\section{Plane-wave incompleteness of a $G_0W_0$ ionisation energy: CO in a box}

\subsection{Problem}

A model of the CO molecule with ten valence electrons sits in a cubic periodic box of edge $L=$ 10 \AA. Its ionisation energy $I=-E_H$ is computed in $G_0W_0$, where $E_H$ is the quasiparticle energy of the highest occupied orbital $\phi_H$, measured from the vacuum level. The correlation part of the screened interaction, $W_c=W-v$, is expanded in plane waves with $|\mathbf G|<k_c$, where $\hbar^2k_c^2/2m=E_{\rm cut}=$ 400 eV. Sums over empty states are complete, exchange is converged, and the starting orbitals and the vacuum level do not depend on $k_c$. The truncated calculation is stipulated to return $I(k_c)=$ 13.90 eV, a made-up reading.

The density is modelled by normalised Gaussians $g_a(\mathbf r)=(\pi a^2)^{-3/2}e^{-r^2/a^2}$ on one axis:
\begin{equation}
|\phi_H|^2=g_{a_H}(\mathbf r-\mathbf R_H),\qquad
n=2|\phi_H|^2+2g_{a_C}(\mathbf r-\mathbf R_C)+6g_{a_O}(\mathbf r-\mathbf R_O).
\label{eq:model}
\end{equation}
All parameters of this model are assumed: widths $a_H=$ 0.8 \AA, $a_C=$ 0.6 \AA{} and $a_O=$ 0.5 \AA; a C--O distance $d=$ 1.1 \AA; and an orbital centre displaced by $s=$ 0.4 \AA{} from C, away from O. The quasiparticle weight is assumed to be $Z_H=$ 0.9. Overlap with periodic images is left out of the model.

(a) Derive the leading change of a quasiparticle energy when the omitted plane waves are restored. (b) Find the corrected ionisation energy. (c) Find the cutoff and the number of plane waves at which the leading error is 10 meV.

\subsection{Solution}

\paragraph{(a) The omitted self-energy.}
Write $\bar e^2=e^2/4\pi\varepsilon_0$, $v_G=4\pi\bar e^2/G^2$ and $E_h=m\bar e^4/\hbar^2$. The volume is $\Omega=L^3$. Orbitals, density and potential are taken to be smooth on the scale $1/k_c$.

At large $G$ the independent-particle response $\chi_0$ at frequencies of order $\hbar G^2/2m$ falls as $G^{-2}$, so each further factor $v\chi_0$ in $W_c=v\chi_0v+v\chi_0v\chi_0v+\dots$ adds a factor of order $G^{-4}$. The leading tail therefore comes from $v\chi_0v$. In it, an electron in orbital $i$ goes to an empty state $a$ while an electron in an occupied spin orbital $j$ goes to an empty state $b$:
\begin{equation}
\Sigma^{>}_{ii}(E)=\frac1{\Omega^2}\sum_{\mathbf G\mathbf G'}{}^{>}v_Gv_{G'}
\sum_{jab}\frac{\langle i|e^{-i\mathbf G'\cdot\mathbf r}|a\rangle\langle a|e^{i\mathbf G\cdot\mathbf r}|i\rangle
\langle j|e^{i\mathbf G'\cdot\mathbf r}|b\rangle\langle b|e^{-i\mathbf G\cdot\mathbf r}|j\rangle}
{E-\varepsilon_a-\varepsilon_b+\varepsilon_j}.
\label{eq:second}
\end{equation}
The mark $>$ denotes the omitted plane waves. The companion term, with an occupied state in place of $a$, contains the Fourier component at $\mathbf G$ of a product of two smooth orbitals and drops out at leading order.

The states $e^{i\mathbf G\cdot\mathbf r}\phi_i$ and $e^{-i\mathbf G\cdot\mathbf r}\phi_j$ each have the leading energy $\hbar^2G^2/2m$. The denominator thus becomes $-\hbar^2G^2/m$, which does not contain $E$: the tail is static. The sums over $a$ and $b$ can now be done by closure, since occupied states again contribute only vanishing Fourier components. With $\mathbf g=\mathbf G-\mathbf G'$ and $v_{G'}\to v_G$,
\begin{equation}
\frac1\Omega\sum_{\mathbf g}\langle i|e^{i\mathbf g\cdot\mathbf r}|i\rangle
\int n(\mathbf r')e^{-i\mathbf g\cdot\mathbf r'}\,d^3r'
=\int|\phi_i|^2n\,d^3r\equiv S_i ,
\label{eq:overlap}
\end{equation}
so the tail is also local. Pairs with $\mathbf G$ and $\mathbf G'$ on opposite sides of the cutoff sphere fill a shell of thickness of order $g$ and enter at relative order $g/k_c$. Replacing the remaining sum by an integral gives
\begin{equation}
\Sigma^{>}_{ii}=-\frac{16\pi^2m\bar e^4}{\hbar^2}\,S_i
\int_{k_c}^{\infty}\frac{4\pi G^2\,dG}{(2\pi)^3G^6}
=-\frac{8E_h}{3k_c^3}\,S_i .
\label{eq:tail}
\end{equation}
Since $S_i$ and $k_c^3$ are both inverse volumes, the result is an energy.

The same steps applied to the second-order ring energy, which has the prefactor $1/2$ and two occupied orbitals, give the tail of the random-phase-approximation energy. Its density derivative is the local potential in Eq.~\eqref{eq:tail}:
\begin{equation}
E_c^{>}=-\frac{4E_h}{3k_c^3}\int n^2\,d^3r,\qquad
\frac{\delta E_c^{>}}{\delta n(\mathbf r)}=-\frac{8E_h}{3k_c^3}\,n(\mathbf r).
\label{eq:rpa}
\end{equation}

\paragraph{From self-energy to quasiparticle energy.}
The quasiparticle energy solves $E_i=\varepsilon_i+\mathrm{Re}\,\Sigma_{ii}(E_i)-\langle i|v_{xc}|i\rangle$. Adding the small static term $\Sigma^{>}_{ii}$ and expanding to first order gives
\begin{equation}
\delta E_i=Z_i\Sigma^{>}_{ii},\qquad
Z_i=\left[1-\frac{\partial\,\mathrm{Re}\,\Sigma_{ii}}{\partial E}\right]^{-1}_{E=E_i}.
\label{eq:z}
\end{equation}
The number of plane waves inside the cutoff sphere is, at leading order, $M=\Omega k_c^3/6\pi^2$. Hence
\begin{equation}
\delta E_i=-\frac{8E_hZ_i}{3k_c^3}S_i=-\frac{4\Omega E_hZ_i}{9\pi^2M}S_i .
\label{eq:result}
\end{equation}
Here $\delta E_i$ is the converged value minus the truncated one. For a gap between a lower level $H$ and an upper level $L$, subtraction gives
\begin{equation}
\delta E_{\rm gap}=-\frac{4\Omega E_h}{9\pi^2M}\left(Z_LS_L-Z_HS_H\right).
\label{eq:gap}
\end{equation}
The gap converges as $1/M$, with the difference of the weighted overlaps as coefficient. At fixed $k_c$ and fixed $S_i$ the level shift does not depend on the box volume; at fixed $M$ it grows as $L^3$.

\paragraph{(b) The ionisation energy.}
Two normalised Gaussians of widths $a$ and $b$ at distance $R$ have the overlap $[\pi(a^2+b^2)]^{-3/2}e^{-R^2/(a^2+b^2)}$. Equation~\eqref{eq:model} then gives
\begin{equation}
S_H=\frac{2}{(2\pi a_H^2)^{3/2}}
+\frac{2\,e^{-s^2/(a_H^2+a_C^2)}}{[\pi(a_H^2+a_C^2)]^{3/2}}
+\frac{6\,e^{-(s+d)^2/(a_H^2+a_O^2)}}{[\pi(a_H^2+a_O^2)]^{3/2}} .
\label{eq:sh}
\end{equation}
The three terms are 0.248, 0.306 and 0.102 \AA$^{-3}$, with the sum $S_H=$ 0.657 \AA$^{-3}$.

The cutoff wave number is $k_c=\sqrt{2mE_{\rm cut}}/\hbar=$ 10.2 \AA$^{-1}$, and $\Omega=$ 1000 \AA$^3$ gives $M=$ 1.82 × 10⁴. The Fourier transform of the narrowest Gaussian, $e^{-k_c^2a_O^2/4}$ at the cutoff, is 0.0014 of its value at zero wave number.

Equation~\eqref{eq:tail} yields $\Sigma^{>}_{HH}=$ −44.3 meV, and the weight $Z_H$ reduces its magnitude to give $\delta E_H=$ −39.9 meV. Because $I=-E_H$, the ionisation energy rises by
\begin{equation}
\delta I=\frac{8E_hZ_H}{3k_c^3}S_H .
\label{eq:di}
\end{equation}
This is 39.9 meV, so the corrected ionisation energy of the model is $I(k_c)+\delta I=$ 13.940 eV.

\paragraph{(c) The cutoff for a prescribed error.}
With $\eta=$ 10 meV as the prescribed leading error, $\delta I\propto k_c^{-3}\propto E_{\rm cut}^{-3/2}\propto M^{-1}$ gives
\begin{equation}
E'_{\rm cut}=E_{\rm cut}\left(\frac{\delta I}{\eta}\right)^{2/3},\qquad
M'=M\,\frac{\delta I}{\eta}.
\label{eq:target}
\end{equation}
The cutoff must be raised to $E'_{\rm cut}=$ 1010 eV, which corresponds to $M'=$ 7.24 × 10⁴ plane waves in the same box.

The leading error falls steeply at low cutoffs and ever more slowly at high ones, so that the step from 39.9 meV to 10 meV takes the cutoff from 400 eV to 1010 eV. The curve is $\delta I$ of Eq.~\eqref{eq:di} against $E_{\rm cut}$, with the overlap $S_H=$ 0.657 \AA$^{-3}$ and the weight $Z_H=$ 0.9 held fixed.

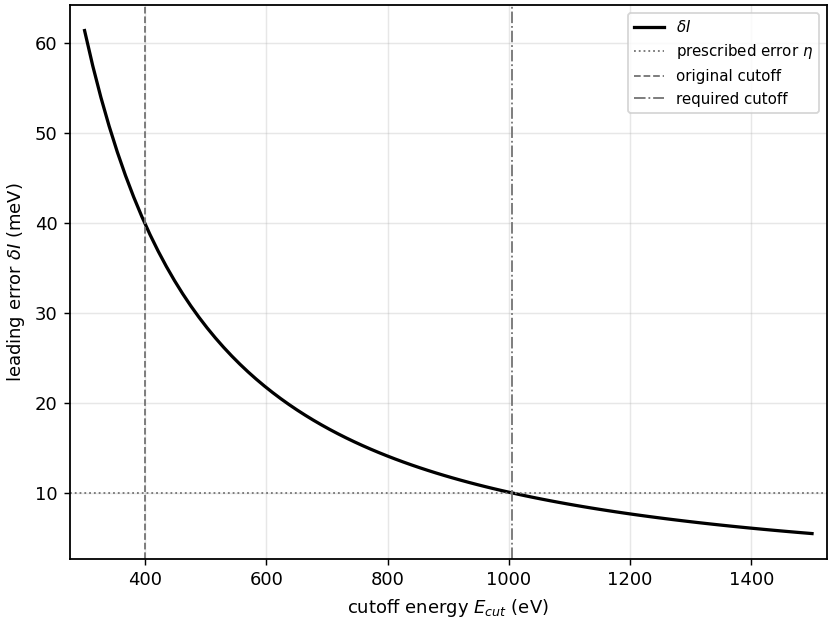

